TILT OF InN (11-22) FROM THE c PLANE: RESPONSE TO CHANGES OF LATTICE AND INDEX

1. Question

Model: a wurtzite InN crystal with assumed lattice parameters a = 0.35 nm and c = 0.56 nm. All angles below belong to this model. The (11-22) plane makes an angle θ with the c plane. Which way does θ move, and how far, under each of these changes made separately?

A. c grows by 1 %, a fixed.
B. a grows by 1 %, c fixed.
C. a and c both grow by 1 %.
D. The basal plane is stretched equally in all its directions by 1 %, with no stress along c. The assumed ratio of elastic constants is κ = C₁₃/C₃₃ = 0.4.
E. The crystal is heated by 500 K, free of stress. Assumed constant expansion coefficients, referred to the initial lengths: 4 × 10⁻⁶ K⁻¹ along a and 3 × 10⁻⁶ K⁻¹ along c.
F. The plane is (11-21) instead of (11-22).
G. The plane is (11-23) instead of (11-22).
H. The plane is (10-12) instead of (11-22).

2. Conventions

- Indices (h k i l) with i = −h−k. A minus sign belongs to the digit after it.
- The basal axes a₁ and a₂ have length a and enclose 120°. The c axis is normal to both.
- h and k are not both zero, and l ≥ 0. θ is the angle between the plane normals, from 0 to 90°.
- Δθ = new angle minus old angle. Positive Δθ means a steeper plane.
- Strains are homogeneous and keep the lattice hexagonal. The indices of a plane stay fixed under strain.

3. The result used

Put a₁ = a(1, 0, 0), a₂ = a(−1/2, √3/2, 0), a₃ = c(0, 0, 1).

A normal G of the plane satisfies G·a₁ = h, G·a₂ = k, G·a₃ = l. Solving in turn:

Gx = h/a
Gy = (h + 2k)/(√3 a)
Gz = l/c

The part of G in the basal plane has the square

Gx² + Gy² = [3h² + (h + 2k)²]/(3a²) = 4(h² + hk + k²)/(3a²).

The c plane has its normal along z. Hence, for l > 0,

tan θ = √(Gx² + Gy²)/Gz = 2c √(h² + hk + k²)/(√3 a l).

For l = 0, G lies in the basal plane and θ = 90°. The formula tends to this value as l → 0 from above.

For (11-22), h = k = 1 and l = 2. The root is √3, and

tan θ = c/a.

Starting value: c/a = 1.60, so θ₀ = 57.99°.

4. Prediction by reasoning

Picture: (11-22) cuts a₁ and a₂ at distance a and the c axis at height c/2. The line through the two basal intercepts passes the origin at distance a cos 60° = a/2. The plane therefore rises c/2 over a run of a/2.

Change A. The rise grows and the run stays. θ increases.

Change B. The run grows and the rise stays. θ decreases.

Change C. Rise and run grow by the same factor. θ stays.

For the size of small changes, differentiate θ = arctan(c/a):

dθ = [tan θ/(1 + tan² θ)] (dc/c − da/a) = ½ sin 2θ (dc/c − da/a), in radians.

To first order, A and B are thus equal in size and opposite in sign.

Change D. With equal basal strains ε, zero stress along c requires

2C₁₃ε + C₃₃ε_c = 0, so ε_c = −2κε.

The run grows and the rise shrinks. Both make the plane shallower:

Δθ ≈ −½ sin 2θ₀ (1 + 2κ) ε.

The size is 1 + 2κ = 1.8 times that of B, to first order.

Change E. Both lengths grow, but a grows by the larger fraction. θ decreases. The difference of the two expansion coefficients sets the size:

Δθ ≈ ½ sin 2θ₀ (α_c − α_a) ΔT.

Changes F and G. The basal intercepts stay. The height on the c axis is c/l, so it moves from c/2 to c for (11-21) and to c/3 for (11-23). The tangent is multiplied by 2 in F and by 2/3 in G. F is steeper, G shallower.

Change H. (10-12) cuts a₁ at distance a, runs parallel to a₂ and cuts the c axis at c/2. Its basal line passes the origin at distance a sin 120° = √3a/2. The rise is the old one and the run is √3 times longer. The tangent is divided by √3, and θ decreases.

5. Calculation

The small-change coefficient is ½ sin 2θ₀ = 0.449. For A, B, D and E, the first-order estimate is followed by the value from the full arctangent.

A. tan θ = (c/a)(1 + ε).
Estimate: Δθ = 0.258°.
Full: Δθ = 0.256°. Steeper.

B. tan θ = (c/a)/(1 + ε).
Estimate: Δθ = −0.258°.
Full: Δθ = −0.257°. Shallower.

C. tan θ = c/a.
Δθ = 0.

D. ε_c = −0.80 %, and tan θ = (c/a)(1 + ε_c)/(1 + ε).
Estimate: Δθ = −0.464°.
Full: Δθ = −0.465°. Shallower.

E. tan θ = (c/a)(1 + α_c ΔT)/(1 + α_a ΔT).
Estimate: Δθ = −0.0129°.
Full: Δθ = −0.0129°. Shallower.

The index changes are finite, so the arctangent is used directly.

F. (11-21): tan θ = 2c/a = 3.20.
θ = 72.65°, Δθ = 14.7°. Steeper.

G. (11-23): tan θ = 2c/(3a) = 1.07.
θ = 46.85°, Δθ = −11.1°. Shallower.

H. (10-12): tan θ = c/(√3 a) = 0.924.
θ = 42.73°, Δθ = −15.3°. Shallower.

All signs agree with the reasoning. Each index change F to H moves θ by more than ten times the shift in D, the largest of the lattice changes A to E.

6. Does another plane respond more strongly?

For a fixed plane with l > 0, write tan θ = K c/a, where K depends on the indices alone. The derivative has the same form:

dθ = ½ sin 2θ (dc/c − da/a).

The coefficient is largest at θ = 45°, where it equals ½. In this model (10-12) lies closer to 45° than (11-22) does. Its coefficient is 0.498, against 0.449 for (11-22). The same small strain, if it changes c/a to first order, therefore turns (10-12) further to that order.

The plot below shows the coefficient ½ sin 2θ against θ, with three planes marked at their angles for c/a = 1.60. (10-12) lies almost at the maximum, (11-22) somewhat below it on the steeper side, and the still steeper (11-21) responds much more weakly.

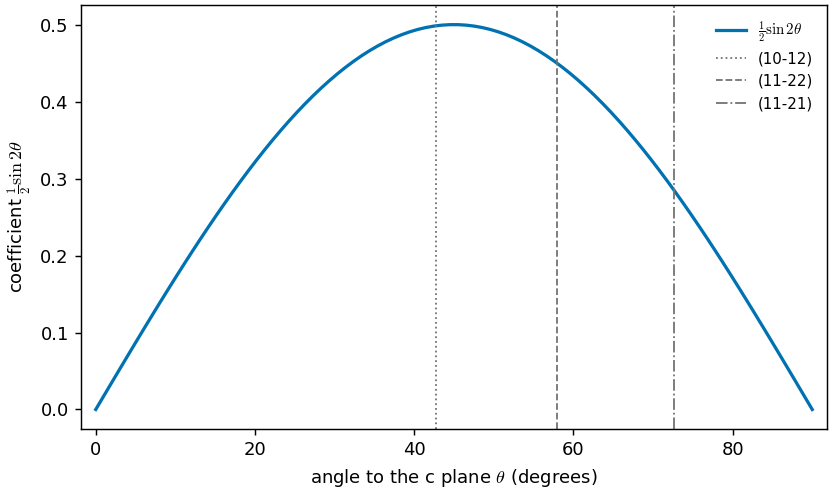

For (11-20), l = 0 and the normal lies in the basal plane. Changes A to E leave it there, so θ stays at 90°.